Dear colleague,

The chance of finding two electrons of opposite spin at the same point of a homogeneous electron gas can be estimated from a two-body scattering problem. Overhauser's screened model gives

g↑↓(0) = 64/(8 + 3rₛ)²,  g(0) = 32/(8 + 3rₛ)².  (1)

This letter derives both formulas from stated premises, encloses the approximate step between two bounds, and evaluates the result at the density parameter of aluminium.

CONVENTIONS

I use Hartree atomic units: lengths are in bohr, energies in hartree, and ħ, the electron mass and e²/(4πε₀) equal 1. The gas has density n and no spin polarisation, so n↑ = n↓ = n/2. The density parameter rₛ is the radius, in bohr, of a sphere that holds one electron on average:

(4π/3) rₛ³ n = 1.  (2)

Let n_σ n_σ′ g_σσ′(r) be the density of ordered pairs with spin σ at one point and spin σ′ at another, a distance r away. Uncorrelated electrons have g_σσ′ = 1. Summing over spins gives the total pair density n² g(r), with

g = ¼(g↑↑ + g↓↓ + g↑↓ + g↓↑) = ½(g↑↑ + g↑↓).

The Pauli principle makes g↑↑(0) = 0. Therefore

g(0) = ½ g↑↓(0).  (3)

The quantity n² g(0) is the on-top pair density.

PREMISES

P1. One electron of the pair sits at the centre of a sphere of radius rₛ filled with the uniform positive background. The remaining electrons contribute no charge inside this sphere. The second electron interacts with the neutral object formed by the first electron and its sphere.

P2. Each pair of opposite spins has its own relative wavefunction Φ_k(r) in this potential, made of an incident plane wave exp(ik·r) of unit amplitude and an outgoing scattered wave. The function g↑↓(r) is the mean of |Φ_k(r)|² over the pairs. Without interaction this gives g↑↓ = 1, as it must.

P3. At contact, the mean over k is replaced by the value for k → 0.

P4. In one integral, identified below, the wavefunction inside the sphere is replaced by its value at contact.

STEP 1: THE POTENTIAL

By equation (2) the background sphere carries one positive elementary charge. At a distance r < rₛ from the central electron, the background enclosed is the fraction r³/rₛ³ of that charge. Gauss's law then gives the repulsive force on the second electron:

F(r) = (1 − r³/rₛ³)/r² = 1/r² − r/rₛ³.

For r > rₛ the enclosed charge is zero, so the force vanishes there. With V = 0 outside, the potential energy inside is the work done from r out to rₛ:

V(r) = ∫ from r to rₛ of (1/s² − s/rₛ³) ds
  = 1/r − 1/rₛ − (rₛ² − r²)/(2rₛ³)
  = 1/r − 3/(2rₛ) + r²/(2rₛ³).  (4)

Both V and its slope vanish at r = rₛ.

STEP 2: THE RADIAL EQUATION

The pair Hamiltonian is −½∇₁² − ½∇₂² + V(|r₁ − r₂|). Introduce the centre of mass R = (r₁ + r₂)/2 and the separation r = r₁ − r₂. Then ∇₁ = ½∇_R + ∇_r and ∇₂ = ½∇_R − ∇_r. The mixed terms cancel in the sum of squares, and the kinetic energy becomes −¼∇_R² − ∇_r². The relative motion therefore obeys

−∇²Φ + VΦ = k²Φ,  k = (k₁ − k₂)/2.

The coefficient of ∇² is 1 and not ½, because the reduced mass of two electrons is ½.

Now expand Φ_k in partial waves, with radial functions R_l(r). The 1/r singularity of V is weaker than the centrifugal term l(l + 1)/r², so the regular solutions behave as r^l near the origin. At r = 0 every term with l ≥ 1 vanishes, and the contact value is that of the s-wave: |Φ_k(0)|² = |R₀(0)|².

Write u(r) = r R₀(r). Then

u″ = (V − k²)u,  u(0) = 0,  u′(0) = R₀(0).  (5)

STEP 3: THE NORMALISATION AT ZERO ENERGY

Outside the sphere, an incident plane wave of unit amplitude and an outgoing scattered wave fix the s-wave as

u(r) = exp(iδ) sin(kr + δ)/k,

with phase shift δ. The factor exp(iδ) has modulus 1 and drops out of |u′(0)|², so I omit it. Let L_k be the ratio u/u′ at r = rₛ, obtained from the solution inside. Continuity of u and u′ requires

tan(krₛ + δ) = kL_k.

Up to an overall sign, which also drops out, the outer solution is then

u(r) = sin[k(r − rₛ) + arctan(kL_k)]/k.

The inner solution depends continuously on k², so L_k tends to its zero-energy value L. Step 4 shows that u′(rₛ) is not zero at zero energy, so L is finite. As k → 0,

u(r) → r − rₛ + L,  u′(r) → 1  for r ≥ rₛ.  (6)

The zero-energy problem is thus u″ = Vu inside the sphere, with u(0) = 0 and u′(rₛ) = 1. Let ψ(r) = u(r)/r denote its solution. Outside the sphere ψ = 1 − (rₛ − L)/r, which tends to 1 at large distance. Premise P3 gives g↑↓(0) = ψ(0)².

STEP 4: SCALING

Measure distance in units of the sphere radius, x = r/rₛ, and set u(r) = ψ(0) rₛ f(x). Then u′(r) = ψ(0) f′(x), and the inner problem becomes

f″ = rₛ w(x) f,  f(0) = 0,  f′(0) = 1,  (7)

w(x) = 1/x − 3/2 + x²/2 = (1 − x)²(x + 2)/(2x).

The factorised form shows that w > 0 for 0 < x < 1. The function f starts at zero with slope 1, so it is positive at first. While f is positive, f″ is not negative, hence f′ ≥ 1 and f ≥ x. So f cannot return to zero, and f′ ≥ 1 holds up to x = 1. This supplies the nonzero slope needed in Step 3.

The condition u′(rₛ) = 1 now reads ψ(0) f′(1) = 1, or

g↑↓(0) = 1/f′(1)².  (8)

The contact density is fixed by one number, the slope of f at the edge of the sphere.

STEP 5: THE APPROXIMATE SOLUTION

Integrate equation (7) once from 0 to 1:

f′(1) = 1 + rₛ ∫ from 0 to 1 of w(x) f(x) dx.  (9)

Since f(x)/x = ψ(r)/ψ(0), replacing ψ(r) by ψ(0) in this integral, as P4 prescribes, means replacing f(x) by x. The integral becomes elementary:

∫ from 0 to 1 of x w(x) dx = ∫ from 0 to 1 of (1 − 3x/2 + x³/2) dx = 1 − 3/4 + 1/8 = 3/8.  (10)

Hence f′(1) ≈ 1 + 3rₛ/8, and

ψ(0) ≈ 8/(8 + 3rₛ),  g↑↓(0) ≈ 64/(8 + 3rₛ)².

Equation (3) halves this and gives g(0) ≈ 32/(8 + 3rₛ)². These are the formulas in (1).

You may want to see the wavefunction that belongs to this approximation. Putting x for f on the right of (7) and integrating twice gives

f₁(x) = x + rₛ(x²/2 − x³/4 + x⁵/40).

Its slope at x = 1 is 1 + 3rₛ/8, in agreement with the result above. In the original variables, inside the sphere,

ψ(r) ≈ ψ(0)[1 + r/2 − r²/(4rₛ) + r⁴/(40rₛ³)].

The linear term is r/2, with r in bohr. The complete solution has the same term: near x = 0 equation (7) gives f″ → rₛ, so f = x + rₛx²/2 plus smaller terms. The approximation therefore keeps the cusp that the bare repulsion 1/r imposes at contact.

STEP 6: BOUNDS ON THE APPROXIMATION

The replacement in P4 can be checked without solving equation (7).

First, f > x for 0 < x ≤ 1, because f″ > 0 inside the sphere. Equation (9) then gives f′(1) > 1 + 3rₛ/8. The approximate formula is an upper bound on the contact value of the zero-energy model.

Second, f′ increases with x. Since f(x) is the integral of f′ from 0 to x, it follows that f(x) < x f′(x). Inserted in (7), this gives

f″/f′ < rₛ x w(x).

Integrating from 0 to 1, with f′(0) = 1 and the integral (10), yields ln f′(1) < 3rₛ/8. Together the two inequalities give

exp(−3rₛ/4) < g↑↓(0) < 64/(8 + 3rₛ)²,  (11)

where g↑↓(0) is the value from the complete solution of the zero-energy problem.

For small rₛ the two bounds expand as

exp(−3rₛ/4) = 1 − 3rₛ/4 + 9rₛ²/32 − …,
64/(8 + 3rₛ)² = 1 − 3rₛ/4 + 27rₛ²/64 − ….

They agree through first order, so the value between them must as well:

g↑↓(0) = 1 − 3rₛ/4 + O(rₛ²).  (12)

Thus P4 does not affect the high-density slope. Premise P3 has a different standing. The relative wavevector k extends up to the Fermi wavevector k_F = (3π²n)^(1/3), and equation (2) gives

k_F rₛ = (9π/4)^(1/3) = 1.92.

This product does not depend on density. Raising the density does not make krₛ small for all pairs, so the zero-energy replacement remains a premise at high density too. The slope in (12) is a property of the zero-energy model.

STEP 7: THE COMPLETE ZERO-ENERGY SOLUTION

To see where the complete solution lies between the bounds, write f(x) as the sum of cₙxⁿ over n ≥ 1, with c₁ = 1. Comparing powers of x in (7) gives, for n ≥ 2,

n(n − 1)cₙ = rₛ[cₙ₋₁ − (3/2)cₙ₋₂ + ½cₙ₋₄],  (13)

where coefficients with index below 1 are zero. The point x = 0 is the one finite singular point of equation (7), and f is its regular solution there, so the series converges for every finite x. The required slope f′(1) is the sum of n cₙ, and equation (8) turns it into the contact value.

ILLUSTRATION: ALUMINIUM

Take aluminium, as in a wiring line, and represent its conduction electrons by a homogeneous gas with the given density parameter rₛ = 2.07. The numbers below are results of this model gas.

The sphere radius is 0.110 nm, and equation (2) gives the density n = 1.82 × 10²³ cm⁻³. The approximate solution yields

ψ(0) = 8/(8 + 3rₛ) = 0.563,
g↑↓(0) = 64/(8 + 3rₛ)² = 0.317,
g(0) = 32/(8 + 3rₛ)² = 0.158.

The on-top pair density is n² g(0) = 5230 nm⁻⁶. Without interaction g↑↓(0) would be 1, so the repulsion reduces the number of opposite-spin pairs at contact to 31.7 percent of the uncorrelated number.

The lower bound in (11) is exp(−3rₛ/4) = 0.212. Summing the series (13) through n = 24 gives g↑↓(0) = 0.259 for the complete zero-energy solution, which lies between the bounds. At this density the replacement P4 raises the contact value by 22.5 percent relative to that solution.

The contact value g↑↓(0) is plotted against the density parameter rₛ, with the two bounds in (11) as curves and the complete zero-energy solution for aluminium, rₛ = 2.07, as a point. The bounds leave rₛ = 0 together with the same slope and are clearly apart at the density of aluminium, where the point lies between them.

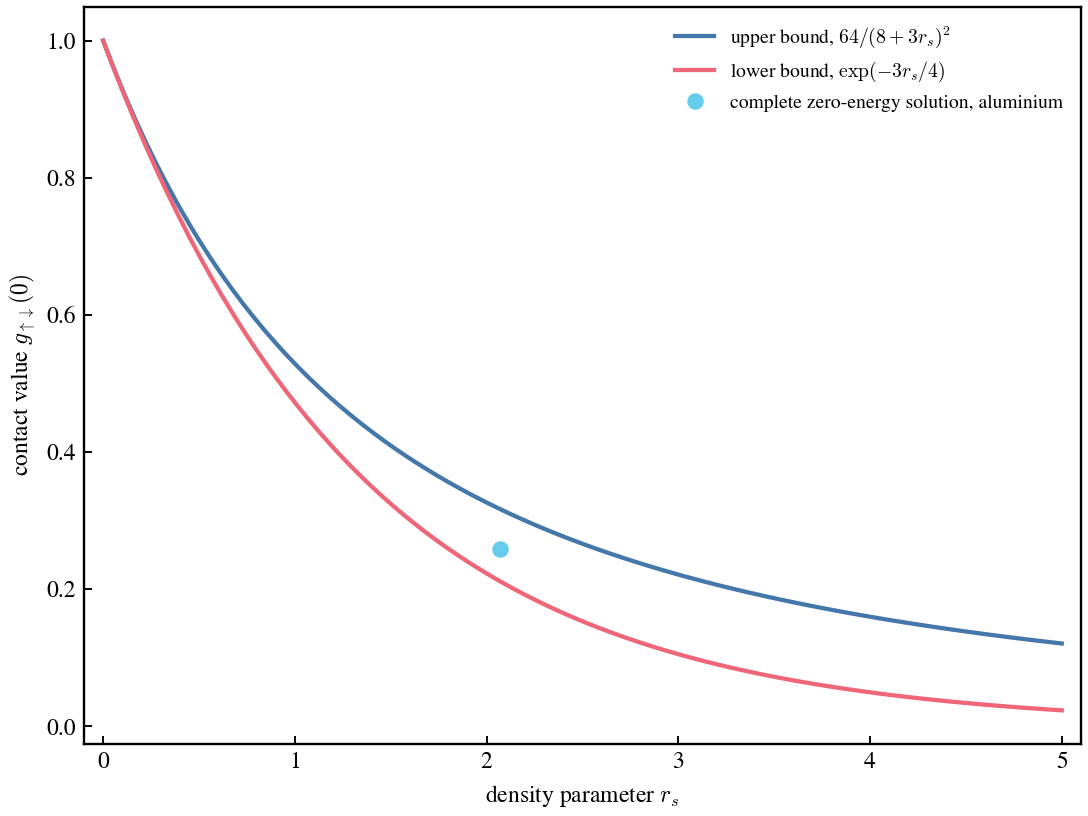

The first-order expression 1 − 3rₛ/4 would give −0.552 here. A pair density cannot be negative, so the first-order expression cannot be used at the density of this example.